## Can I get the donor density of a junctionless cell from its threshold scatter?

**Question**

My vertical polysilicon cell is an n-type tube of thickness $t=$ 10 nm and outer radius $b=$ 40 nm around an insulating core. The surrounding gate has length $L=$ 30 nm. I know neither the active donor density $N$ nor the oxide thickness $t_{ox}$.

I have threshold statistics for three batches of $M=$ 4000 cells with donor densities $xN$. The values are made up for this exercise and rounded as data are.

| Relative doping $x$ | Mean $m_x$ (mV) | Standard deviation $s_x$ (mV) |
|---|---|---|
| 0 | 500 | 60.2 |
| 1/2 | −557 | 102.5 |
| 1 | −1612 | 130.4 |

Can I invert $\sigma(V_T)=|V_{FB}-V_T|/\sqrt{N\Omega}$, with $\Omega$ the gated volume, and how accurate is the result?

**Answer**

Yes. The mean shift and the added variance together give the number of donors and the shift per donor.

**Model**

Let the inner radius be $a=b-t$, so that $\Omega=\pi(b^2-a^2)L$. Take these premises:

- The number $K$ of ionized donors in $\Omega$ is Poisson distributed with mean $x\bar K$, where $\bar K=N\Omega$. It acts through the mean density $K/\Omega$ alone.
- The field is radial, the core is uncharged, and mobile and trapped charge in the film are omitted from Poisson's equation.
- Threshold is reached when the electron density at the inner wall has a fixed small value $n_T$. The electrons are nondegenerate and in equilibrium with the source, with density $n_Te^{q\psi/k_BT}$, where $q$ is the elementary charge. This fixes the zero of the potential $\psi$.

At threshold $\psi(a)=\psi'(a)=0$, and Poisson's equation $(r\psi')'/r=-qK/(\varepsilon_s\Omega)$ gives

$$\psi(r)=-\frac{qK}{4\varepsilon_s\Omega}\left(r^2-a^2-2a^2\ln\frac ra\right).$$

The gate voltage is the sum of $\psi(b)$, the oxide voltage from Gauss's law, and a doping-independent offset $V_0$. Hence

$$V_T=V_0-vK,\qquad v=\frac{q}{2\pi L}\left[\frac{\ln(1+t_{ox}/b)}{\varepsilon_{ox}}+\frac{g}{\varepsilon_s}\right],\qquad g=\frac12-\frac{a^2\ln(b/a)}{b^2-a^2},$$

where $\varepsilon_s$ and $\varepsilon_{ox}$ are the permittivities of film and oxide. A Poisson variance equals its mean, so at $x=1$ the donors contribute

$$\sigma_{\rm dop}=v\sqrt{\bar K}=\frac{|V_0-\langle V_T\rangle|}{\sqrt{N\Omega}}.$$

Flat band requires an electron density $N$, so $V_{FB}=V_0+(k_BT/q)\ln(N/n_T)$. The reference voltage in your formula is thus $V_0$, the flat-band voltage with its doping dependence removed, and the undoped batch measures it.

**Inversion**

Let $V_0$ also scatter between cells, as a Gaussian independent of $K$ with the same mean $\bar V_0$ and variance $\sigma_0^2$ in each batch. Then

$$\langle V_T\rangle=\bar V_0-xv\bar K,\qquad \operatorname{Var}V_T=\sigma_0^2+xv^2\bar K.$$

The first and last rows give $\Delta=m_0-m_1=$ 2112 mV and $D=s_1^2-s_0^2$, with $\sigma_{\rm dop}=\sqrt D=$ 116 mV. Solving $\Delta=v\bar K$ and $D=v^2\bar K$,

$$\bar K=\frac{\Delta^2}{D},\qquad v=\frac D\Delta,\qquad N=\frac{\Delta^2}{D\,\Omega}.$$

This yields $\bar K=$ 333 donors and $v=$ 6.34 mV per donor. With $\Omega=$ 6.60 × 10⁻¹⁷ cm³, the density is **$N=$ 5.05 × 10¹⁸ cm⁻³**. Neither permittivity enters.

**How the errors carry through**

Treat the cells as independent and propagate their sampling errors to first order. For $M$ values with variance $\sigma^2$ and third and fourth cumulants $\kappa_3$ and $\kappa_4$, the sample mean and unbiased sample variance obey

$$\operatorname{Var}m=\frac{\sigma^2}{M},\qquad \operatorname{Var}s^2=\frac{2\sigma^4}{M-1}+\frac{\kappa_4}{M},\qquad \operatorname{Cov}(m,s^2)=\frac{\kappa_3}{M}.$$

Here $\kappa_3=-xv^3\bar K$ and $\kappa_4=xv^4\bar K$, since the Gaussian adds nothing to either. Define $\rho=\sigma_0^2/D$, estimated as $s_0^2/D=$ 0.271, and $A=2[\rho^2+(1+\rho)^2]/(M-1)$. Then

$$\frac{\operatorname{Var}\Delta}{\Delta^2}=\frac{1+2\rho}{M\bar K},\qquad \frac{\operatorname{Var}D}{D^2}=A+\frac1{M\bar K},\qquad \frac{\operatorname{Cov}(\Delta,D)}{\Delta D}=\frac1{M\bar K}.$$

Using $\delta\bar K/\bar K=2\,\delta\Delta/\Delta-\delta D/D$ and $\delta v/v=\delta D/D-\delta\Delta/\Delta$ gives

$$\frac{\operatorname{Var}\bar K}{\bar K^2}=A+\frac{1+8\rho}{M\bar K},\qquad \frac{\operatorname{Var}v}{v^2}=A+\frac{2\rho}{M\bar K}.$$

The term $A$, which comes from the sample variances, supplies 99.72% of the first sum and 99.95% of the second. The standard errors are 9.7 donors, or 2.9%, and 0.18 mV.

An error $\delta t$ in the common film thickness changes the volume at fixed $b$ and $L$ by $\delta\Omega/\Omega=2a\,\delta t/(b^2-a^2)$. An assumed independent uncertainty of 0.5 nm contributes 4.3%. Added in quadrature, this brings the error of $N$ to **5.2%**.

**Oxide thickness**

Inverting the expression for $v$ gives

$$t_{ox}=b\left[\exp\left(\frac{2\pi\varepsilon_{ox}Lv}{q}-\frac{\varepsilon_{ox}}{\varepsilon_s}g\right)-1\right],\qquad \delta t_{ox}=(b+t_{ox})\frac{2\pi\varepsilon_{ox}L}{q}\,\delta v.$$

With assumed relative permittivities of 12 for the film and 4 for the oxide, the model has $t_{ox}=$ 9.9 ± 0.4 nm at fixed $a$, $b$ and $L$.

**Check with the unused row**

Both the mean and the variance are linear in $x$, so the model predicts $m_{1/2}=(m_0+m_1)/2=$ −556 mV and $s_{1/2}=\sqrt{(s_0^2+s_1^2)/2}=$ 101.6 mV. Including the errors of all three rows, the observed mean and variance differ from these predictions by 0.51 and 0.63 standard errors.

If the count were instead fixed at $x\bar K$ and $v$ varied between cells, independently of $V_0$ and with the same distribution in each batch, the added variance would scale as $x^2$ and give $s_{1/2}=\sqrt{s_0^2+D/4}=$ 83.5 mV. The observed 102.5 ± 1.1 mV rejects that alternative and agrees with Poisson counting.

The relative doping $x$ is varied in the plot, which shows the threshold scatter of both models at fixed $s_0=$ 60.2 mV and $\sqrt D=$ 116 mV. Both curves pass through the batches at $x=0$ and $x=1$ by construction, so only the batch at $x=1/2$ can tell them apart. It lies 0.9 mV above the Poisson curve and 19.0 mV above the curve for a fixed count.

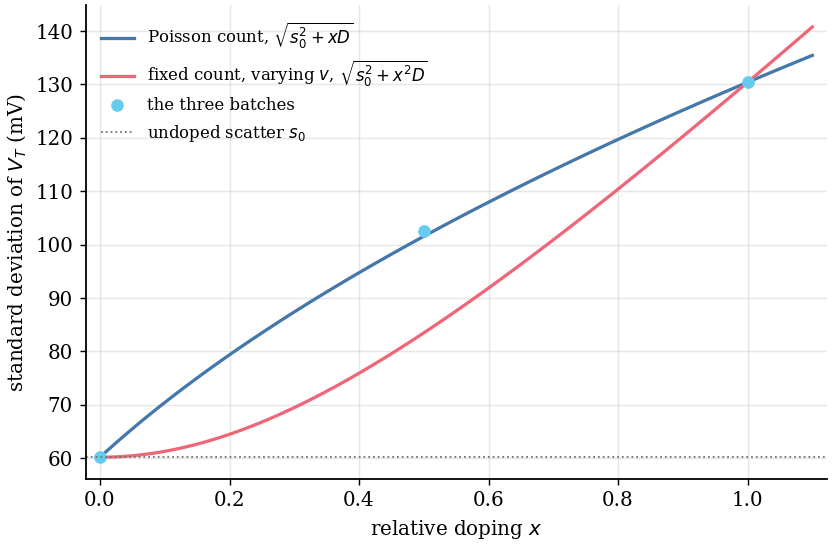

